# Labelled oxygen reaching the silicon interface through an exchanging oxide

## Premises and conventions

I let $^{18}\mathrm{O}_2$ dissolve in a $^{16}$O oxide on silicon and ask what fraction of the oxygen arriving at the silicon still carries the label. The coordinate $x$ runs from the gas surface, $x=0$, to the silicon interface, $x=L$. Fluxes are positive towards the silicon. All concentrations of dissolved oxygen count atoms, so one dissolved molecule contributes 2.

My premises are these.

1. Oxygen moves through the oxide as dissolved molecules, with one diffusivity $D$ for all isotopic compositions. Transport is one-dimensional and follows Fick's law.
2. A dissolved molecule can swap atoms with the oxide network. Each swap returns one network atom for each atom given up. A labelled dissolved atom is lost to the network at the rate $k$, independent of position.
3. The network starts with no label, and network atoms do not diffuse. I first set the return of label from the network to zero, and later bound the effect of this step.
4. The dissolved oxygen at $x=0$ is fully labelled and has the fixed atomic concentration $n_0$.
5. Oxidation is diffusion-limited: the interface consumes every arriving molecule, whatever its isotopes, so that each dissolved concentration vanishes at $x=L$.
6. The thickness $L$ is held fixed and the concentration profiles are stationary.

I write $n(x)$ for the concentration of all dissolved oxygen atoms and $c(x)$ for that of the labelled ones. Two abbreviations carry the result:

$$a=\sqrt{D/k},\qquad \lambda=\frac{L}{a}.$$

Since $D$ has the dimension length²/time and $k$ the dimension 1/time, $a$ is a length and $\lambda$ is a pure number.

## 1. The total oxygen flux

A swap changes the isotope of a dissolved atom but not the number of dissolved atoms. The total therefore has no source or sink inside the oxide, and its stationary balance is

$$D\,n''=0,\qquad n(0)=n_0,\qquad n(L)=0.$$

The solution is a straight line, and Fick's law gives the same flux at each depth:

$$n(x)=n_0\left(1-\frac{x}{L}\right),\qquad F=-D\,n'=\frac{D\,n_0}{L}.$$

This $F$ is the denominator of the fraction I want.

## 2. From molecules to labelled atoms

The label travels in two kinds of molecule, so I check that a single equation for $c$ suffices. Let $p$ be the number density of $^{18}\mathrm{O}_2$ molecules and $q$ that of $^{16}\mathrm{O}^{18}\mathrm{O}$ molecules. Then

$$c=2p+q.$$

Suppose that atoms are swapped one at a time. A doubly labelled molecule has two atoms that can be lost, so it turns into a mixed molecule at the rate $2k$. A mixed molecule loses its label at the rate $k$. The stationary balances are

$$D\,p''=2k\,p,\qquad D\,q''=k\,q-2k\,p.$$

Twice the first plus the second gives

$$D\,c''=4kp+kq-2kp=k(2p+q)=k\,c.$$

The mixed molecules have dropped out as a separate unknown. If instead both atoms were swapped together at the rate $k$ per molecule, a doubly labelled molecule would lose two labels at that rate, which is again $k$ per labelled atom, and the equation for $c$ would be unchanged.

## 3. The labelled profile

Division by $D$ turns the problem into

$$c''=\frac{c}{a^2},\qquad c(0)=n_0,\qquad c(L)=0.$$

The general solution is a combination of $\sinh[(L-x)/a]$ and $\cosh[(L-x)/a]$. At $x=L$ the first function is zero and the second is 1, so the condition there removes the second. The condition at $x=0$ fixes the remaining coefficient:

$$c(x)=n_0\,\frac{\sinh[(L-x)/a]}{\sinh(L/a)}.$$

Differentiation gives the labelled flux at any depth,

$$F^*(x)=-D\,c'(x)=\frac{D\,n_0}{a}\,\frac{\cosh[(L-x)/a]}{\sinh(L/a)}.$$

The minus sign of Fick's law cancels the one from differentiating $L-x$.

## 4. The labelled fraction at the interface

At $x=L$ the hyperbolic cosine is 1, hence

$$F^*(L)=\frac{D\,n_0}{a\,\sinh(L/a)}.$$

Dividing by the total flux $F=Dn_0/L$ cancels both $D$ and $n_0$:

$$\boxed{\;\varphi(\lambda)=\frac{F^*(L)}{F}=\frac{L/a}{\sinh(L/a)}=\frac{\lambda}{\sinh\lambda}\;}$$

Under the premises, $\varphi$ is the labelled fraction of the oxygen flux into the silicon interface. It is also the labelled fraction of the oxygen built into new oxide there, at the moment of incorporation. The solubility enters neither, because it multiplies both fluxes alike.

If a fraction $g$ of the dissolved oxygen at $x=0$ were labelled, the boundary value would be $c(0)=g\,n_0$. By linearity the fraction at the interface would be $g\,\varphi$.

## 5. A second route through the unlabelled atoms

I can obtain the same fraction by counting the $^{16}$O that the network hands over. Let $u=n-c$ be the concentration of unlabelled dissolved atoms. Subtracting the equation for $c$ from that for $n$ gives

$$D\,u''+k\,c=0,\qquad u(0)=u(L)=0.$$

Each labelled atom lost thus appears as a source of one unlabelled dissolved atom. To isolate the flux at the interface I multiply by $x$ and integrate over the oxide. Integration by parts yields

$$\int_0^L x\,u''\,dx=\big[x\,u'-u\big]_0^L=L\,u'(L),$$

and therefore

$$-D\,u'(L)=\frac{k}{L}\int_0^L x\,c(x)\,dx.$$

An unlabelled atom released at depth $x$ is thus counted with the weight $x/L$ at the silicon. The remaining weight, $1-x/L$, belongs to escape through the gas surface.

For the integral I set $y=L-x$:

$$\int_0^L(L-y)\sinh\frac{y}{a}\,dy
=La(\cosh\lambda-1)-\big(La\cosh\lambda-a^2\sinh\lambda\big)
=a^2\sinh\lambda-aL.$$

With the prefactor $n_0/\sinh\lambda$ of the profile and $k\,a^2=D$, the unlabelled flux becomes

$$-D\,u'(L)=\frac{k\,n_0}{L\sinh\lambda}\left(a^2\sinh\lambda-aL\right)
=\frac{D\,n_0}{L}\left(1-\frac{\lambda}{\sinh\lambda}\right).$$

Its share of $F$ is $1-\varphi$. The labelled and unlabelled shares add up to 1, as the conservation of dissolved atoms requires.

## 6. Two related fractions with different denominators

**Survival of the entering tracer.** The fraction $\varphi$ compares labelled oxygen with all oxygen at the same interface. A different question is what part of the net labelled flux entering at the gas surface gets across. At $x=0$ the flux of section 3 is

$$F^*(0)=\frac{D\,n_0}{a}\coth\lambda,$$

so that the surviving part is

$$s=\frac{F^*(L)}{F^*(0)}=\frac{1}{\cosh\lambda}.$$

The two fractions are linked by $\varphi=s\,\lambda\coth\lambda$. To order them I use the function $\lambda\cosh\lambda-\sinh\lambda$. It is zero at $\lambda=0$ and has the derivative $\lambda\sinh\lambda$, which is positive for $\lambda>0$. Hence

$$\lambda\cosh\lambda>\sinh\lambda\qquad(\lambda>0),$$

and $\varphi>s$. The same inequality gives $F^*(0)>F$: the net labelled flux into the oxide exceeds the total flux. The difference is balanced by unlabelled oxygen leaving through the gas surface, since $-D\,u'(0)=F-F^*(0)<0$.

**Molecules that keep both labels.** For swaps of one atom at a time, $p$ obeys the equation of $c$ with $k$ replaced by $2k$. Its boundary values are $p(0)=n_0/2$ and $p(L)=0$. The total molecular flux is $F/2$. The derivation of sections 3 and 4 then applies with $a$ replaced by $a/\sqrt2$, and the fraction of arriving molecules that are still $^{18}\mathrm{O}_2$ is

$$P_2=\varphi(\sqrt2\,\lambda)=\frac{\sqrt2\,\lambda}{\sinh(\sqrt2\,\lambda)}.$$

Let $P_1$ be the mixed fraction and $P_0$ the unlabelled fraction of arriving molecules. A mixed molecule carries the label on half its atoms, so $\varphi=P_2+P_1/2$. Together with $P_0+P_1+P_2=1$ this gives

$$P_1=2(\varphi-P_2),\qquad P_0=1-2\varphi+P_2.$$

The atomic fraction $\varphi$ therefore includes labelled atoms whose partner has been exchanged.

## 7. Limits and inversion

For small $\lambda$ I insert $\sinh\lambda=\lambda+\lambda^3/6+\dots$ and obtain

$$\varphi=1-\frac{\lambda^2}{6}+\dots=1-\frac{kL^2}{6D}+\dots$$

The fraction tends to 1 when exchange is switched off. For any $\lambda>0$ I can also write

$$\varphi=\frac{2\lambda\,e^{-\lambda}}{1-e^{-2\lambda}},$$

whose denominator tends to 1 for large $\lambda$. There the fraction approaches $2\lambda e^{-\lambda}$. The prefactor $2\lambda$ comes from comparing a decaying labelled profile with a total flux that falls as $1/L$.

The slope is

$$\frac{d\varphi}{d\lambda}=\frac{\sinh\lambda-\lambda\cosh\lambda}{\sinh^2\lambda}<0\qquad(\lambda>0),$$

by the inequality of section 6. Each value of $\varphi$ between 0 and 1 thus belongs to one value of $\lambda$. At known thickness, a value of $\varphi$ fixes $a$ and hence the ratio $D/k$, but not $D$ and $k$ separately.

## 8. What the diffusion-limited premise contributes

To see where premise 5 enters, I replace it for this section by a first-order interface reaction with the velocity $h$, equal for both isotopes:

$$-D\,n'(L)=h\,n(L),\qquad -D\,c'(L)=h\,c(L).$$

The total profile is still linear. Its flux $F_h$ satisfies $n_0-n(L)=F_hL/D$ and $n(L)=F_h/h$. Adding these gives

$$F_h=\frac{D\,n_0}{L+D/h}.$$

For the label I set $b=D/(ha)$. The function

$$c(x)=n_0\,\frac{\sinh[(L-x)/a]+b\cosh[(L-x)/a]}{\sinh\lambda+b\cosh\lambda}$$

solves $c''=c/a^2$ and has $c(0)=n_0$. At the interface its flux is $Dn_0/[a(\sinh\lambda+b\cosh\lambda)]$. The product $h\,c(L)$ has the same value because $hb=D/a$, so the reaction condition is met. Division by $F_h$ gives

$$\varphi_h=\frac{\lambda+b}{\sinh\lambda+b\cosh\lambda}.$$

The derivative of $\varphi_h$ with respect to $b$ has the sign of $\sinh\lambda-\lambda\cosh\lambda$, which is negative. As $b$ grows from 0, the labelled fraction falls from $\lambda/\sinh\lambda$ towards $1/\cosh\lambda$. The boxed result is the limit $b\to0$, which is premise 5.

The plot below shows $\varphi_h$ against the reduced thickness $\lambda$ for the limit $b\to0$, for $b=1$ and for the limit $b\to\infty$, each with $b$ held fixed. All three curves fall from near 1 in a thin oxide towards zero in a thick one. The boxed result is the uppermost curve, and a slower interface reaction lowers the labelled fraction most visibly at intermediate $\lambda$.

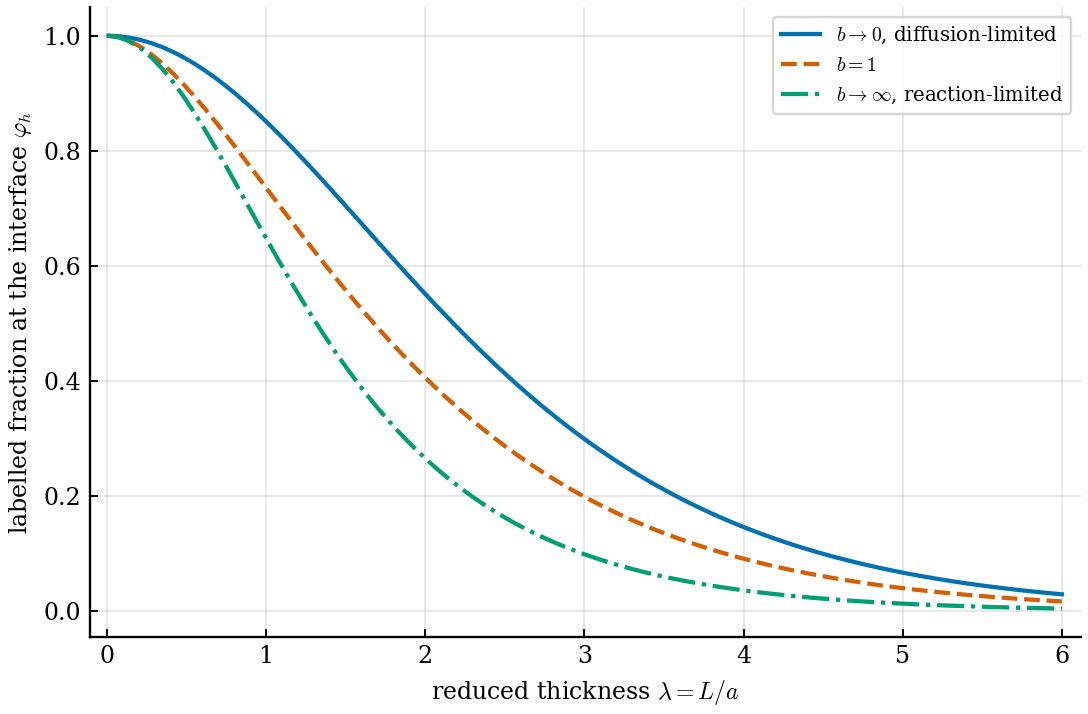

## 9. A bound on the return of label

I now restore premise 5 and let the network return label. Let $N$ be the concentration of network oxygen atoms, all equally exchangeable, and let $f(x,t)$ be their labelled fraction, with $f=0$ at $t=0$. Dissolved atoms are swapped at the rate $kn$ per volume, and a fraction $f$ of the atoms coming back is labelled. With stationary transport at each instant,

$$D\,c''=k(c-nf),\qquad N\,\frac{\partial f}{\partial t}=k(c-nf).$$

**A sign rule.** Suppose $D\,w''-\kappa w\le0$ with $\kappa>0$, and $w\ge0$ at both ends. Then $w\ge0$ throughout. At a negative interior minimum, $w''\ge0$ and $-\kappa w>0$ would make the left side positive, which is a contradiction.

**The label grows with time.** Let $w=\partial c/\partial t$ and $v=\partial f/\partial t$. Differentiating both equations in time gives

$$D\,w''-k\,w=-k\,n\,v,\qquad N\,\frac{\partial v}{\partial t}+k\,n\,v=k\,w,$$

with $w=0$ at both ends. By the sign rule, a nonnegative $v$ produces a nonnegative $w$. At $t=0$ we have $v=kc/N\ge0$. Solving the second equation by successive substitution from this initial value adds nonnegative terms at each step, so $v\ge0$ and $w\ge0$ at all later times. Hence $c$ does not decrease with time.

**Return compared with loss.** Dropping the return term from the equation for $f$ can but raise $f$. Using the growth of $c$,

$$f(x,t)\le\frac{k}{N}\int_0^t c(x,t')\,dt'\le\frac{k\,t}{N}\,c(x,t).$$

The ratio $r=nf/c$ of returned to lost label therefore obeys

$$0\le r\le\varepsilon,\qquad \varepsilon=\frac{k\,n_0\,t}{N}.$$

I can express $\varepsilon$ through the oxide grown in the same time. The flux $F$ supplies the oxygen of a new layer of thickness $\Delta L$ with the same $N$, so $Ft=N\,\Delta L$ at fixed $L$. Substituting $t=N\,\Delta L\,L/(D\,n_0)$ gives

$$\varepsilon=\frac{k\,L\,\Delta L}{D}=\frac{L\,\Delta L}{a^2}.$$

**Effect on the fraction.** The labelled balance now reads $D\,c''=k(1-r)\,c$. I compare two profiles with equal boundary values and loss rates $\kappa_1(x)\le\kappa_2(x)$, both positive. Their difference $w=c_1-c_2$ satisfies

$$D\,w''-\kappa_2w=(\kappa_1-\kappa_2)\,c_1\le0.$$

The argument for the sign rule holds at each point and so also for a positive $\kappa_2(x)$. It gives $w\ge0$. Because $w(L)=0$, it follows that $-D\,w'(L)\ge0$: the smaller loss rate gives at least as large a labelled flux at the silicon. For $\varepsilon<1$ I apply this with the constant rates $k$ and $k(1-\varepsilon)$ on either side of $k(1-r)$. The fraction with return, $\varphi_r$, is then enclosed by

$$\varphi(\lambda)\le\varphi_r\le\varphi\!\left(\lambda\sqrt{1-\varepsilon}\right).$$

The upper bound tends to the boxed result as $\Delta L\to0$. This makes the premise of no return quantitative within the stationary, fixed-thickness model.

## 10. Numerical illustration

I take $^{18}\mathrm{O}_2$ at 1000 °C above a model oxide of thickness $L=$ 1000 nm, with an assumed exchange length $a=$ 500 nm at this temperature. The temperature acts through $D$ and $k$, and the chosen $a$ already contains their ratio. The reduced thickness is

$$\lambda=\frac{L}{a}=2.$$

The labelled fraction of the oxygen flux into the silicon interface is then

$$\varphi=\frac{\lambda}{\sinh\lambda}=0.551.$$

The other 0.449 of the arriving oxygen atoms are $^{16}$O taken from the network. Of the net tracer flux entering at the gas surface, the fraction $1/\cosh\lambda=$ 0.266 reaches the silicon.

For swaps of one atom at a time, the arriving molecules divide as follows.

| Molecule at the interface | Fraction of molecular flux |
|---|---|
| $^{18}\mathrm{O}_2$ | 0.336 |
| $^{16}\mathrm{O}^{18}\mathrm{O}$ | 0.432 |
| $^{16}\mathrm{O}_2$ | 0.233 |

To bound the return of label I let the tracer anneal last until $\Delta L=$ 5 nm of new oxide has grown. This gives $\varepsilon=$ 0.0200, and the labelled fraction at the end of the anneal lies between 0.5514 and 0.5574. These numbers belong to the model with the assumed $a$.